TiN/HfO₂ gate stack: transmission with different masses, and the velocity ratio that must not be lost

1. MODEL AND CONVENTIONS

An electron at the Fermi level of a TiN gate (region 1, x < 0) meets an HfO₂ layer of thickness d (0 < x < d) and can leave into an n-type semiconductor channel (region 2, x > d). It moves along x and has zero wave vector in the plane of the layers. The potential is constant within each layer, each layer has one parabolic band, and no voltage is applied, so gate and channel share one Fermi level.

The stack is a model. Its band parameters are assumed:

  Gate: kinetic energy E₁ = 3.0 eV, mass m₁ = 1.0 m₀
  Oxide: band edge φ = 2.0 eV above the electron's energy, mass m_ox = 0.2 m₀
  Channel: kinetic energy E₂ = 0.1 eV, mass m₂ = 0.9 m₀

Here m₀ is the free-electron mass. The thickness is set to d = 2.0 nm unless another value is stated.

The wave numbers are k₁ = √(2m₁E₁)/ħ, k₂ = √(2m₂E₂)/ħ and κ = √(2m_ox φ)/ħ. Three quantities with the unit of a speed carry the masses:

  v₁ = ħk₁/m₁,  v₂ = ħk₂/m₂,  u = ħκ/m_ox

For the model they are v₁ = 1.03 × 10⁶ m/s, v₂ = 1.98 × 10⁵ m/s and u = 1.88 × 10⁶ m/s, with κ = 3.24 nm⁻¹.

At each interface ψ and ψ′/m are continuous. The time factor is exp(−iEt/ħ), so exp(ikx) with k > 0 travels towards +x. The transmission probability T is the fraction of the incident particle flux that leaves through region 2.

2. WRONG ATTEMPT (its last step, line 5, is false, and so is its answer)

Take an incident wave of amplitude 1:

  x < 0:      ψ = exp(ik₁x) + r exp(−ik₁x)
  0 < x < d:  ψ = A exp(−κx) + B exp(κx)
  x > d:      ψ = τ exp[ik₂(x − d)]

Matching at x = 0, with ψ′/m multiplied by ħ, gives

  (1)  1 + r = A + B,  iv₁(1 − r) = u(B − A)

Matching at x = d gives

  (2)  A exp(−κd) + B exp(κd) = τ,  u[B exp(κd) − A exp(−κd)] = iv₂τ

Solve (2) for the two amplitudes in the oxide:

  (3)  A = ½τ(1 − iv₂/u) exp(κd),  B = ½τ(1 + iv₂/u) exp(−κd)

Eliminating r from (1) gives 2 = A(1 + iu/v₁) + B(1 − iu/v₁). Inserting (3) and collecting the exponentials yields

  (4)  τ = 2v₁ / [(v₁ + v₂) cosh κd + i(u − v₁v₂/u) sinh κd]

The attempt now takes the squared amplitude as the transmission probability:

  (5)  WRONG: T = |τ|² = 4v₁²/D

where

  (6)  D = (v₁ + v₂)² + [(v₁² + u²)(v₂² + u²)/u²] sinh² κd

Equation (6) is itself correct. It follows from (4) with cosh² = 1 + sinh² and the identity (v₁ + v₂)² + (u − v₁v₂/u)² = (v₁² + u²)(v₂² + u²)/u².

Wrong answer for the model stack: T = 8.58 × 10⁻⁶.

3. THE SYMPTOM

Shrink the oxide to nothing. At d = 0 the attempt gives

  |τ|² = 4v₁²/(v₁ + v₂)²

This exceeds 1 whenever v₁ > v₂. For the model stack it is 2.81: more electrons would leave than arrive. No fraction of an incident flux can do that.

A second symptom persists at every thickness. Exchange the roles of gate and channel. D is symmetric in v₁ and v₂, so the attempt gives 4v₁²/D from gate to channel and 4v₂²/D from channel to gate. The two differ by the factor (v₁/v₂)², here 27.0.

That contradicts equilibrium. In one transverse mode, the electrons approaching from either side number (2/h) f dE per unit time in the energy interval dE, spin included, where f is the Fermi function. The speed has dropped out, because the density of states along x contains 1/v and the flux contains v. With a common Fermi level the net rate is therefore (2/h) f (T₁₂ − T₂₁) dE, where T₁₂ refers to gate to channel and T₂₁ to the reverse. Detailed balance requires it to vanish, so T₁₂ = T₂₁. The attempt instead predicts gate leakage in this mode at zero voltage.

The sum of squared amplitudes is a weaker alarm. At d = 2.0 nm, |r|² + |τ|² exceeds 1 by 6.93 × 10⁻⁶, which is easily lost when results are rounded to a few digits.

4. THE FAULTY LINE

Line (5) is at fault. The quantity |τ|² is the density of the outgoing wave divided by the density of the incident wave. T is a ratio of fluxes, and the flux of a travelling wave is density times speed. The incident wave moves at v₁ and the transmitted wave at v₂, so the ratio of fluxes is (v₂/v₁)|τ|².

The slip is invisible when v₁ = v₂, for instance with the same metal and the same band energies on both sides. A test on such a symmetric stack cannot reveal it. Equal wave numbers do not suffice: if k₁ = k₂ but m₁ ≠ m₂, then v₂/v₁ = m₁/m₂.

5. MENDED DERIVATION

Start from the particle current along x:

  (7)  j = (ħ/m) Im(ψ* ψ′)

Within a layer, ψ″ is a real number times ψ, so dj/dx = (ħ/m) Im(ψ* ψ″) = 0. Across an interface, ψ and ψ′/m are continuous, and j is built from these two. Hence j has one value throughout the stack.

Evaluate it in the three regions:

  Gate:     j = v₁(1 − |r|²)
  Oxide:    j = 2u Im(A*B)
  Channel:  j = v₂|τ|²

The oxide line shows that neither exponential alone carries a current. With (3) it gives 2u Im(A*B) = v₂|τ|², in agreement with the channel.

The incident flux is v₁. Dividing by it gives

  (8)  1 = |r|² + (v₂/v₁)|τ|²

The second term is the transmitted fraction. Lines (1) to (4) stand, and line (5) is replaced by

  (9)  T = (v₂/v₁)|τ|² = 4v₁v₂/D

Written out, this is the full result for the rectangular barrier with three masses:

  (10)  T = 4v₁v₂ / { (v₁ + v₂)² + [(v₁² + u²)(v₂² + u²)/u²] sinh² κd }

It passes both tests. Exchanging v₁ and v₂ leaves T unchanged. At d = 0 it becomes 4v₁v₂/(v₁ + v₂)², which cannot exceed 1 because (v₁ − v₂)² ≥ 0. For the model that value is 0.541.

Equal speeds. With v₁ = v₂ = v, (10) reduces to

  (11)  1/T = 1 + [(v² + u²)/(2vu)]² sinh² κd

Thick barrier. When exp(−2κd) ≪ 1, sinh² κd tends to ¼ exp(2κd), and the term (v₁ + v₂)² drops out beside it:

  (12)  T ≈ P exp(−2κd),  P = 16v₁v₂u² / [(v₁² + u²)(v₂² + u²)]

The exponential is the WKB factor for a constant barrier. P is the prefactor due to reflection at the two abrupt interfaces. It splits into one factor for each:

  (13)  P = p₁p₂,  pᵢ = 4vᵢu/(vᵢ² + u²)

Since (vᵢ − u)² ≥ 0, each factor is at most 2, and P is at most 4. The maximum is reached when v₁ = v₂ = u. The masses enter P through the speeds, so matching wave numbers would not in general maximise it.

The error of (12) can be bounded. Put ε = exp(−2κd). Dividing (12) by (10) gives

  P ε/T = 1 + cε + ε²,  c = 4u²(v₁ + v₂)²/[(v₁² + u²)(v₂² + u²)] − 2

The identity below (6) shows that c lies between −2 and 2. The ratio therefore lies between (1 − ε)² and (1 + ε)². At d = 2.0 nm, ε = 2.35 × 10⁻⁶.

6. SIZE OF THE ERROR FOR THE MODEL TiN/HfO₂ STACK

Dividing (5) by (9) gives the error at any thickness:

  (14)  T(wrong)/T = v₁/v₂ = √[E₁m₂/(E₂m₁)]

For the assumed parameters this is a factor of 5.20, or 0.716 decades. Making the oxide thicker does not reduce it.

How does the wrong answer compare with the correct T as the oxide grows from nothing? Both are plotted against d on a logarithmic scale, with the band energies and masses of the model held fixed. The wrong curve starts above 1, and after it has fallen below that limit it still runs at the same distance above the correct one.

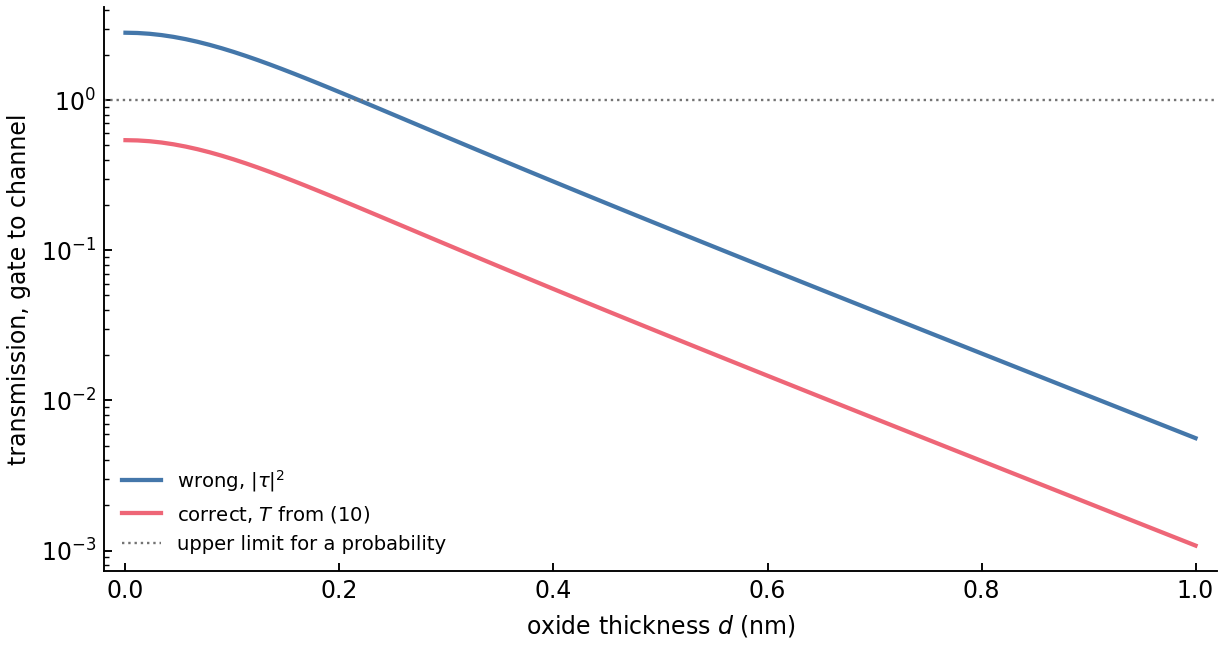

  d = 0:
    wrong |τ|² = 2.813
    T from (10) = 0.5414

  d = 1.0 nm:
    wrong |τ|² = 0.005605
    T from (10) = 0.001079
    T from (12) = 0.001078

  d = 2.0 nm:
    wrong |τ|² = 8.585 × 10⁻⁶
    T from (10) = 1.652 × 10⁻⁶
    T from (12) = 1.652 × 10⁻⁶

The slip also reverses the apparent effect of the interfaces. The correct factors are p₁ = 1.69 and p₂ = 0.417, so P = 0.703. This is below 1: the interfaces reduce T below the bare exponential. The wrong prefactor, (v₁/v₂)P = 3.65, is above 1 and suggests an increase.

An oxide thickness inferred from a known T is affected as well. Equating P exp(−2κd) to (v₁/v₂)P exp(−2κd_fit) gives

  (15)  d_fit − d = ln(v₁/v₂)/(2κ)

For the model, the inferred oxide is too thick by 0.254 nm.

The error grows as the electron's energy approaches the bottom of the channel band. With the other parameters fixed, v₂ → 0 as E₂ → 0, and (10) gives T → 0. The wrong expression tends instead to

  4v₁²/[v₁² + (v₁² + u²) sinh² κd]

which is not zero. It would credit the channel with carrying flux away in a state of zero speed.

For the opposite direction, from channel to gate, the slip gives |τ|² = 4v₂²/D = (v₂/v₁)T. It therefore understates the transmission in this direction by the factor v₁/v₂ = 5.20, the same factor by which it overstates the transmission from gate to channel.

7. CHECKS FOR A TRANSMISSION CODE

  a. Set d = 0 with v₁ ≠ v₂. The result must be 4v₁v₂/(v₁ + v₂)².
  b. Exchange the two electrodes at fixed energy. T must not change.
  c. Add |r|² and (v₂/v₁)|τ|². The sum must be 1. Use a thin barrier, so that the transmitted term is visible beside |r|².
  d. Let E₂ → 0 with the other parameters fixed. T must vanish in proportion to v₂, that is, to √E₂.